\section{Response of residual oxygen above a dissolving getter}

A closed furnace of gas volume $V$ holds $N$ moles of a metal sheet and, in total, $n_{\mathrm O}$ moles of oxygen atoms. The following premises are used. The temperature $T$ is uniform, and the oxygen is at equilibrium between an ideal gas of O$_2$ and a single-phase solid solution. The solution obeys Sieverts' law, $\mathrm{O/M}=k\sqrt p$, where $p$ is the pressure of O$_2$ and $k$ depends on temperature alone.

\textbf{Question.} How does $p$ respond when the oxygen load, the amount of metal, the gas volume or the temperature is raised, each with the other quantities held fixed?

\subsection*{The residual pressure}

With $b=V/(RT)$ the gas holds $bp$ moles of O$_2$, hence $2bp$ moles of atoms. The oxygen balance is
\begin{equation}
Nk\sqrt p+2bp=n_{\mathrm O}.
\end{equation}
This is a quadratic equation in $\sqrt p$, whose positive root is
\begin{equation}
\sqrt p=\frac{-Nk+\sqrt{N^2k^2+8bn_{\mathrm O}}}{4b}
=\frac{2n_{\mathrm O}}{Nk(1+r)},
\end{equation}
\begin{equation}
r=\sqrt{1+\lambda},\qquad \lambda=\frac{8bn_{\mathrm O}}{(Nk)^2}.
\end{equation}
The second form follows on multiplying numerator and denominator by $Nk+\sqrt{N^2k^2+8bn_{\mathrm O}}$. The dissolved share of the oxygen is $f=Nk\sqrt p/n_{\mathrm O}=2/(1+r)$. For $\lambda\to0$ it tends to 1, and $p\to[n_{\mathrm O}/(Nk)]^2$. At finite load $p$ is smaller than this limiting expression by the factor $f^2$.

\subsection*{Reasoning: signs and bounds}

Take the logarithm of $p$ and use $\mathrm d\ln(1+r)=\tfrac12(1-y)\,\mathrm d\ln\lambda$ with $y=1/r$. The result is
\begin{equation}
\mathrm d\ln p=(1+y)\,\mathrm d\ln n_{\mathrm O}-2y\,\mathrm d\ln(Nk)-(1-y)\,\mathrm d\ln b .
\end{equation}
Since $0<y<1$, each sign is fixed. Integrating the slopes between their values at $y=0$ (oxygen in the gas) and $y=1$ (oxygen in the metal) bounds each finite change.

\emph{Twice the oxygen.} The slope lies between 1 and 2, so $p$ rises by a factor between 2 and 4.

\emph{Twice the metal.} The slope lies between $-2$ and 0, so $p$ falls, but to no less than one quarter.

\emph{Twice the volume.} The slope lies between $-1$ and 0. The pressure falls, but stays above one half of its first value, because the metal releases oxygen as $p$ drops.

\emph{Higher temperature.} Let $h<0$ be the enthalpy of $\tfrac12\mathrm O_2(\mathrm g)\to\mathrm O(\text{dissolved})$ per mole of O, taken as constant. The van 't Hoff equation gives
\begin{equation}
\frac{k(T')}{k(T)}=\exp\left[-\frac hR\left(\frac1{T'}-\frac1T\right)\right],
\end{equation}
\begin{equation}
\frac{\mathrm d\ln p}{\mathrm d\ln T}=y\,\frac{2|h|}{RT}+(1-y).
\end{equation}
Both terms are positive: the metal binds oxygen less strongly, and a given amount of gas exerts a higher pressure. If $2|h|>RT'$, the factor for heating from $T$ to $T'$ lies between $T'/T$ and $[k(T)/k(T')]^2$.

\subsection*{Calculation}

Consider a model metal sheet with $N=$ 1 mol in $V=$ 0.5 m$^3$ at $T=$ 1300 K, loaded with $n_{\mathrm O}=$ 0.001 mol of oxygen atoms. Its assumed Sieverts constant is set by $\mathrm{O/M}=$ 0.001 at 1 Pa and 1300 K, and its assumed enthalpy is $h=$ −100 kJ/mol. Then $\lambda=$ 0.370, $r=$ 1.17 and $f=$ 0.921. The residual pressure is $p=$ 0.849 Pa, whereas the small-load expression gives 1 Pa.

The temperature step is 50 K. In the table, the slope estimate holds the initial logarithmic slope constant over the whole change. The last column uses the full root before and after the change.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Gas limit & Metal limit & Slope estimate & Full factor in $p$\\
\hline
$n_{\mathrm O}$ doubled & 2 & 4 & 3.62 & 3.50\\
$N$ doubled & 1 & 1/4 & 0.306 & 0.282\\
$V$ doubled & 1/2 & 1 & 0.904 & 0.876\\
$T$ raised & 1.04 & 1.98 & 1.83 & 1.76\\
\hline
\end{tabular}
\end{center}

Every full factor lies between its two limits. Doubling $n_{\mathrm O}$ and doubling $V$ give the same $\lambda$, so their factors differ by exactly 4, the square of the load ratio. Doubling $n_{\mathrm O}$, $N$ and $V$ together leaves $\lambda$ and $n_{\mathrm O}/N$ unchanged, and therefore leaves $p$ unchanged.

The plot below shows the residual pressure of the model sheet against the oxygen load, with $N=$ 1 mol, $V=$ 0.5 m$^3$ and $T=$ 1300 K held fixed, together with the pressures that would result if all the oxygen were in the metal or all in the gas. The full root stays below both lines and bends from slope 2 towards slope 1 as the load grows. The two lines cross at $n_{\mathrm O}=$ 0.0108 mol.

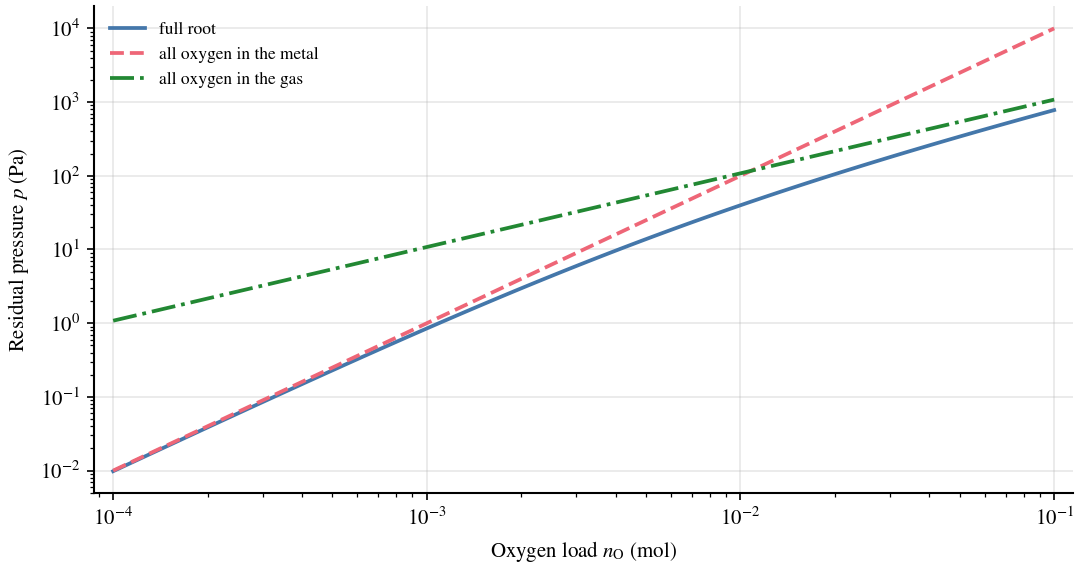

\subsection*{A compensating change}

How much metal restores the first pressure after the temperature rise? At fixed $p$ the hotter gas holds fewer moles, so the metal must hold more oxygen although $k$ has fallen. The amount of metal must therefore grow by more than $k(T)/k(T')$. The balance gives
\begin{equation}
\frac{N'}{N}=\frac{k(T)}{k(T')}\,
\frac{n_{\mathrm O}-2pV/(RT')}{n_{\mathrm O}-2pV/(RT)} .
\end{equation}
For the model sheet $k(T)/k(T')=$ 1.409 and $N'/N=$ 1.413. The required sheet thus contains 1.413 mol of metal.